\section*{Dispersive hadronic vacuum polarisation}

\textbf{Conventions.} $\hbar=c=1$, metric $(+,-,-,-)$, $e^2=4\pi\alpha$, $\hat k=\gamma^\mu k_\mu$; propagators carry the usual $+i0$. The interaction is $-eA_\mu(\bar\psi\gamma^\mu\psi+j^\mu)$, where $e$ is the charge of the lepton $\psi$ of mass $m$ and $j^\mu$ is the conserved hadronic current in units of $e$. The vertex between on-shell spinors is
\begin{equation}
\Gamma^\mu=\gamma^\mu F_1(q^2)+\frac{i\sigma^{\mu\nu}q_\nu}{2m}F_2(q^2),\qquad q=p'-p,\qquad a=F_2(0).
\end{equation}
The hadronic contribution is taken at order $\alpha^2$, with one hadronic insertion in the photon line.

\subsection*{Problem 1: a vector of mass $\sqrt s$}
A neutral vector of mass $\sqrt s$ couples to the lepton like the photon. Find its one-loop contribution to $a$.

\textbf{Solution.} The part of the vector propagator proportional to $\ell_\nu\ell_\rho$, with $\ell=p-k=p'-k'$, cancels both lepton propagators between on-shell spinors. What remains is proportional to $\gamma^\mu$, so it enters $F_1$ alone. With the $g_{\nu\rho}$ part and $k'=k+q$,
\begin{equation}
\delta\Gamma^\mu=2ie^2\int\!\frac{d^4k}{(2\pi)^4}\,
\frac{\hat k\gamma^\mu\hat k'+m^2\gamma^\mu-2m(k+k')^\mu}{[(p-k)^2-s]\,(k'^2-m^2)\,(k^2-m^2)} .
\end{equation}
Introduce Feynman parameters $x,y,z$ for $k^2-m^2$, $k'^2-m^2$ and the vector, with $x+y+z=1$. The shift $k=l-yq+zp$ turns the denominator into $(l^2-\Delta)^3$, with
\begin{equation}
\Delta=(1-z)^2m^2+zs\qquad (q^2=0).
\end{equation}
Terms linear in $l$ vanish, and terms quadratic in $l$ give $\gamma^\mu$. For the rest, the Dirac equation gives
\begin{equation}
\bar u'\gamma^\mu\hat q\,u=\bar u'(2p'^\mu-2m\gamma^\mu)u,\qquad
\bar u'\hat q\gamma^\mu u=\bar u'(2m\gamma^\mu-2p^\mu)u .
\end{equation}
Let $P=p+p'$. After averaging over $x\leftrightarrow y$, the product $\hat k\gamma^\mu\hat k'$ contributes $mz(1+z)P^\mu$ and the last numerator term contributes $-2mzP^\mu$. Their sum is $-mz(1-z)P^\mu$. The Gordon identity $\bar u'P^\mu u=\bar u'(2m\gamma^\mu-i\sigma^{\mu\nu}q_\nu)u$ turns this into $2m^2z(1-z)$ times $i\sigma^{\mu\nu}q_\nu/2m$. With
\begin{equation}
\int\!\frac{d^4l}{(2\pi)^4}\frac{1}{(l^2-\Delta)^3}=-\frac{i}{32\pi^2\Delta}
\end{equation}
and the factor 2 of the Feynman formula,
\begin{equation}
F_2(0)=\frac{\alpha}{2\pi}\int\!dx\,dy\,dz\,\delta(1-x-y-z)\,\frac{2m^2z(1-z)}{\Delta}.
\end{equation}
At fixed $z$ the other two parameters give a factor $1-z$. Renaming $1-z$ as $x$,
\begin{equation}
a_{\rm vector}(s)=\frac{\alpha}{\pi}K(s),\qquad
K(s)=\int_0^1\!dx\,\frac{x^2(1-x)}{x^2+(1-x)s/m^2}.
\end{equation}
For $s=0$, $K=1/2$ and $a=\alpha/2\pi$, the Schwinger term.

\subsection*{Problem 2: the hadronic spectral density}
Let $R(s)$ be the lowest-order cross section for $e^+e^-\to$ hadrons through one photon, divided by $4\pi\alpha^2/(3s)$, with the electron mass set to zero. Express the spectral density of $j^\mu$ by $R$.

\textbf{Solution.} Current conservation and Lorentz invariance fix the tensor
\begin{equation}
\sum_n(2\pi)^4\delta^4(q-p_n)\langle0|j^\mu|n\rangle\langle n|j^\nu|0\rangle=(q^\mu q^\nu-q^2g^{\mu\nu})\,w(s),\quad s=q^2.
\end{equation}
The spin-summed lepton tensor is
\begin{equation}
L^{\mu\nu}=4\left(k_1^\mu k_2^\nu+k_2^\mu k_1^\nu-\tfrac{s}{2}g^{\mu\nu}\right),\qquad g_{\mu\nu}L^{\mu\nu}=-4s,\qquad q_\mu L^{\mu\nu}=0 .
\end{equation}
Its contraction with the hadronic tensor is $4s^2w$. Flux $1/(2s)$, spin average $1/4$ and photon propagator give
\begin{equation}
\sigma=\frac{1}{2s}\,\frac14\,\frac{e^4}{s^2}\,4s^2w=\frac{8\pi^2\alpha^2}{s}\,w
\quad\Longrightarrow\quad w(s)=\frac{R(s)}{6\pi}.
\end{equation}

\subsection*{Problem 3: the dispersion integral for $a$}
Insert the hadronic current correlator once into the photon line and find $a^{\rm HVP}$.

\textbf{Solution.} The K\"all\'en--Lehmann representation gives
\begin{equation}
\int\!d^4x\,e^{iqx}\langle0|T j^\mu(x)j^\nu(0)|0\rangle=(q^\mu q^\nu-q^2g^{\mu\nu})\left[\int\!\frac{ds}{2\pi}\,\frac{i\,w(s)}{q^2-s}+C\right],
\end{equation}
where the constant $C$ stands for contact terms. Two photon propagators and two factors $-ie$ multiply this by $e^2/q^4$. The terms in $q^\mu q^\nu$ drop out as in Problem 1. Requiring that $e$ is the charge at $q^2=0$ fixes $C$ and replaces
\begin{equation}
\frac{1}{q^2-s}\;\to\;\frac{1}{q^2-s}+\frac1s=\frac{q^2}{s(q^2-s)} .
\end{equation}
The correction to the photon propagator is therefore
\begin{equation}
\delta D_{\mu\nu}(q)=\frac{\alpha}{3\pi}\int_{s_0}^\infty\!\frac{ds}{s}\,R(s)\,\frac{-ig_{\mu\nu}}{q^2-s},
\end{equation}
with $s_0$ the hadronic threshold. It is a sum of propagators of massive vectors with positive weights. Each contributes as in Problem 1, so
\begin{equation}
a^{\rm HVP}=\frac{\alpha^2}{3\pi^2}\int_{s_0}^\infty\!\frac{ds}{s}\,K(s)R(s).
\end{equation}

\subsection*{Problem 4: check with a free fermion}
Replace the hadrons by a free Dirac fermion of charge $e$ and mass $M$, for which $R=v(3-v^2)/2$ with $v=\sqrt{1-4M^2/s}$. Show that the dispersion integral reproduces the one-loop vacuum polarisation at $q^2=-Q^2<0$.

\textbf{Solution.} Relative to the free propagator, the one-loop correction in Feynman-parameter form is
\begin{equation}
P(Q^2)=\frac{2\alpha}{\pi}\int_0^1\!dx\,x(1-x)\ln\!\left[1+x(1-x)\frac{Q^2}{M^2}\right].
\end{equation}
Set $v=2x-1$, use the symmetry in $v$ and integrate by parts; the boundary terms vanish. With $s=4M^2/(1-v^2)$,
\begin{equation}
P(Q^2)=\frac{\alpha Q^2}{3\pi}\int_0^1\!dv\,\frac{v^2(3-v^2)}{(1-v^2)(s+Q^2)} .
\end{equation}
Since $dv/(1-v^2)=ds/(2vs)$,
\begin{equation}
P(Q^2)=\frac{\alpha Q^2}{3\pi}\int_{4M^2}^\infty\!\frac{ds}{s(s+Q^2)}\,\frac{v(3-v^2)}{2},
\end{equation}
which is the form of Problem 3. For $M=m$ the integral for $a$ gives 0.0157 times $(\alpha/\pi)^2$.

\subsection*{Problem 5: bounds on the kernel}
Let $t=s/m^2$. Show that $K<1/(3t)$, bound the relative deficit $\delta(t)=1-3tK$ from above for $t>2$, and find its leading form for large $t$.

\textbf{Solution.} Subtract the integrand of $K$ from $x^2/t$, whose integral is $1/(3t)$:
\begin{equation}
\frac{x^2}{t}-\frac{x^2(1-x)}{x^2+(1-x)t}=\frac{x^4}{t\,[x^2+(1-x)t]} .
\end{equation}
Hence
\begin{equation}
K=\frac{1-\delta(t)}{3t},\qquad \delta(t)=3\int_0^1\!dx\,\frac{x^4}{x^2+(1-x)t}>0,
\end{equation}
and $\delta$ decreases with $t$. Let $y=1-x$. From $x^4\le1$ and $x^2\ge1-2y$,
\begin{equation}
\delta(t)<3\int_0^1\!\frac{dy}{1+(t-2)y}=\frac{3\ln(t-1)}{t-2}\qquad(t>2).
\end{equation}
For large $t$, replacing $(1-y)^2+yt$ by $1+yt$ in the denominator changes the integral at order $t^{-2}\ln t$. To the same order,
\begin{equation}
\int_0^1\!dy\,\frac{(1-y)^4}{1+yt}=\frac{\ln t}{t}-\frac1t\int_0^1\!dy\,\frac{1-(1-y)^4}{y}+O\!\left(\frac{\ln t}{t^2}\right).
\end{equation}
The last integral is $1+\frac12+\frac13+\frac14=\frac{25}{12}$, so
\begin{equation}
\delta(t)=\frac3t\left(\ln t-\frac{25}{12}\right)+O\!\left(\frac{\ln t}{t^2}\right).
\end{equation}

The estimates of the integral for $\delta(t)$, by the logarithmic upper bound and by the leading large-$t$ form, are plotted together with the full integral against $t=s/m^2$. The bound stays above the integral throughout. The leading form is much too small at the lower end of the plotted range but merges with the integral as $t$ grows.

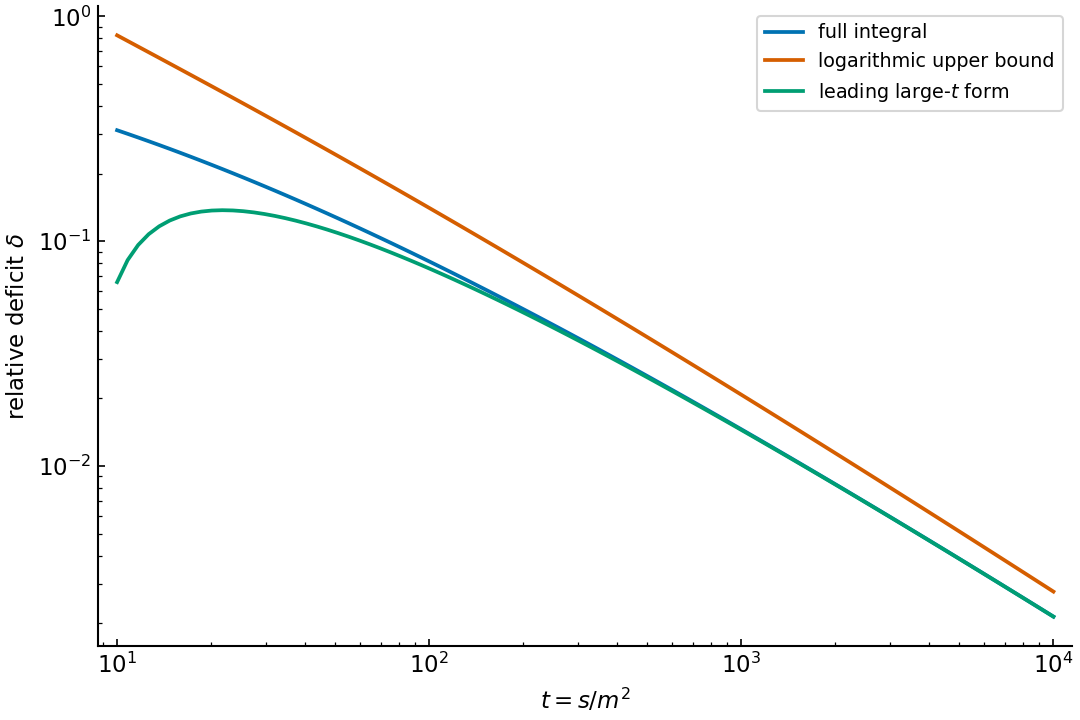

\subsection*{Problem 6: the bound on $a$ and its saturation}
Derive an upper and a lower bound on $a^{\rm HVP}$ that need only $\int ds\,R/s^2$, assumed finite, and the threshold $s_0$. Evaluate the lower one for the electron and for a muon of assumed mass 106 MeV, with an assumed threshold $\sqrt{s_0}$ of 280 MeV.

\textbf{Solution.} Inserting $K=(m^2/3s)(1-\delta)$ in the dispersion integral gives
\begin{equation}
a^{\rm HVP}=\left(\frac{\alpha m}{3\pi}\right)^2\int_{s_0}^\infty\!ds\,\frac{R(s)}{s^2}\,\bigl[1-\delta(s/m^2)\bigr].
\end{equation}
Because $R\ge0$ and $\delta$ is positive and decreasing,
\begin{equation}
\bigl[1-\delta(s_0/m^2)\bigr]B\le a^{\rm HVP}<B,\qquad
B=\left(\frac{\alpha m}{3\pi}\right)^2\int_{s_0}^\infty\!ds\,\frac{R(s)}{s^2}
\end{equation}
for any $R$ that is not zero everywhere.

For the electron $s_0/m_e^2$ is 3.00 × 10⁵. The logarithmic bound of Problem 5 then gives a relative deficit below 1.26 × 10⁻⁴: the upper bound on $a_e^{\rm HVP}$ is nearly saturated, whatever the shape of $R$ above this threshold. For the muon $s_0/m_\mu^2$ is 6.98, and $\delta$ at threshold is 0.367. The lower bound guarantees a fraction 0.633 of $B$.

The deficit at each $s$ is smaller for the lighter lepton. Therefore
\begin{equation}
\frac{a_e^{\rm HVP}}{a_\mu^{\rm HVP}}>\left(\frac{m_e}{m_\mu}\right)^2 .
\end{equation}

\subsection*{Problem 7: a narrow vector resonance}
A vector state $V$ of mass $M$, with its total width neglected, couples to the current by $\langle0|j^\mu|V\rangle=Mf\epsilon^\mu$. Express its contribution to $a$ by its lowest-order width $\Gamma_{ee}$ into $e^+e^-$, with the electron mass set to zero.

\textbf{Solution.} The polarisation sum is $-g^{\mu\nu}+q^\mu q^\nu/M^2$. Contracted with $L_{\mu\nu}$ at $s=M^2$ it gives $4M^2$. Averaging over three polarisations and using the two-body phase space $1/(8\pi)$,
\begin{equation}
\Gamma_{ee}=\frac{1}{2M}\,\frac{e^4f^2}{M^2}\,\frac{4M^2}{3}\,\frac{1}{8\pi}=\frac{4\pi\alpha^2f^2}{3M}.
\end{equation}
The one-particle state contributes to the tensor of Problem 2
\begin{equation}
2\pi\delta(s-M^2)\,M^2f^2\left(-g^{\mu\nu}+\frac{q^\mu q^\nu}{M^2}\right)
\;\Longrightarrow\; w_V=2\pi f^2\delta(s-M^2).
\end{equation}
With $R=6\pi w$ and $f^2=3M\Gamma_{ee}/(4\pi\alpha^2)$,
\begin{equation}
R_V(s)=\frac{9\pi M\Gamma_{ee}}{\alpha^2}\,\delta(s-M^2).
\end{equation}
The area under the cross section is then $12\pi^2\Gamma_{ee}/M$. A spin-one Breit--Wigner line $12\pi\Gamma_{ee}\Gamma/[(s-M^2)^2+M^2\Gamma^2]$, summed over final states and integrated over all real $s-M^2$, has the same area.

The delta function collapses the dispersion integral:
\begin{equation}
a_V=\frac{\alpha^2}{3\pi^2}\,\frac{K(M^2)}{M^2}\,\frac{9\pi M\Gamma_{ee}}{\alpha^2}
=\frac{3}{\pi}\,\frac{\Gamma_{ee}}{M}\,K(M^2).
\end{equation}
The kernel bound gives
\begin{equation}
a_V=\frac{m^2\Gamma_{ee}}{\pi M^3}\,\bigl[1-\delta(M^2/m^2)\bigr]<\frac{m^2\Gamma_{ee}}{\pi M^3}.
\end{equation}

\subsection*{Problem 8: $J/\psi$ and $\Upsilon(1S)$ in $a_\mu$}
Represent the $J/\psi$ and the $\Upsilon(1S)$ by two model states of the kind in Problem 7. The assumed masses are 3.1 GeV and 9.5 GeV; the assumed widths $\Gamma_{ee}$ are 5.5 keV and 1.3 keV. Take the assumed muon mass of Problem 6. Find both contributions to $a_\mu$, their sum, and the origin of their ratio.

\textbf{Solution.} Integrate $K$ at $t=M^2/m_\mu^2$ and insert it in $a_V=3\Gamma_{ee}K/(\pi M)$:

\begin{center}
\begin{tabular}{lll}
 & $J/\psi$ model & $\Upsilon(1S)$ model\\
\hline
$M^2/m_\mu^2$ & 855 & 8030\\
$K(M^2)$ & 3.83 × 10⁻⁴ & 4.14 × 10⁻⁵\\
$a_V$ & 6.49 × 10⁻¹⁰ & 5.41 × 10⁻¹²\\
bound $m_\mu^2\Gamma_{ee}/(\pi M^3)$ & 6.60 × 10⁻¹⁰ & 5.42 × 10⁻¹²\\
deficit $\delta$ in percent & 1.65 & 0.258\\
\end{tabular}
\end{center}

The sum is 6.55 × 10⁻¹⁰. These values belong to the model with the assumed masses and widths.

The ratio of the contributions is
\begin{equation}
\frac{a_\Upsilon}{a_\psi}=\frac{\Gamma_{ee}^\Upsilon}{\Gamma_{ee}^\psi}\left(\frac{M_\psi}{M_\Upsilon}\right)^3\frac{1-\delta_\Upsilon}{1-\delta_\psi}.
\end{equation}
Its three factors are 0.236, 0.0347 and 1.01, with product 0.00833. The cubic mass factor suppresses the heavier state more strongly than the width ratio does. One power of $1/M$ comes from $\Gamma_{ee}/M$, and two come from the fall of $K$ as $m_\mu^2/(3M^2)$.

For the electron the same two states give contributions that differ from $m_e^2\Gamma_{ee}/(\pi M^3)$ by a relative deficit below 1.42 × 10⁻⁶, the logarithmic bound at the lighter state. Their sum is thus 1.55 × 10⁻¹⁴ within that relative deficit.